# Choosing a film thickness for an adsorbate measurement

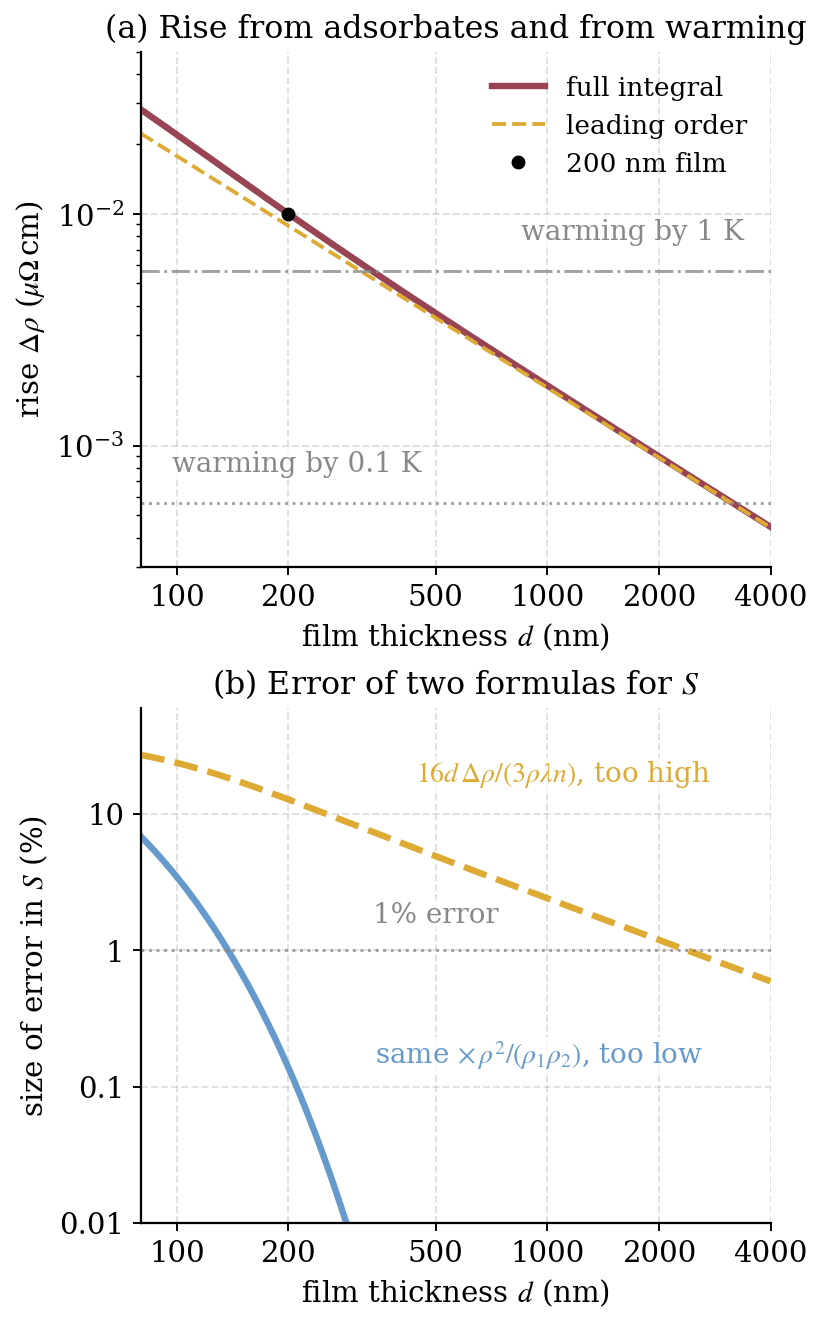

**Need.** Find the scattering cross-section $S$ of an adsorbate from the resistivity rise $\Delta\rho$ of a copper-like film. The formula may add at most 1% error, and a 0.1 K temperature drift may imitate at most a tenth of the signal. The curves come from a Boltzmann model with a diffuse buried surface; adsorption lowers the free surface's specularity from 0.50 to 0.36.

**Upper limit.** Ten times the 0.1 K drift is the 1 K line in (a). The dark red curve must stay above it, so their crossing sets the greatest thickness.

**Lower limit.** This depends on the formula. The yellow one, using bulk resistivity $\rho$, reaches 1% only near 2400 nm, where drift would be about three quarters of the signal. Multiplying by $\rho^2/(\rho_1\rho_2)$, with the film resistivities before and after adsorption, moves the limit to about 140 nm (blue).

**Choice: 200 nm, with the corrected formula.** This is 60 nm above the lower limit, and the signal is $0.010/0.0057\approx1.8$ times the required minimum. The warming lines assume $\rho\propto T$; copper's resistivity rises about 13% faster near 300 K, which trims that factor to 1.6.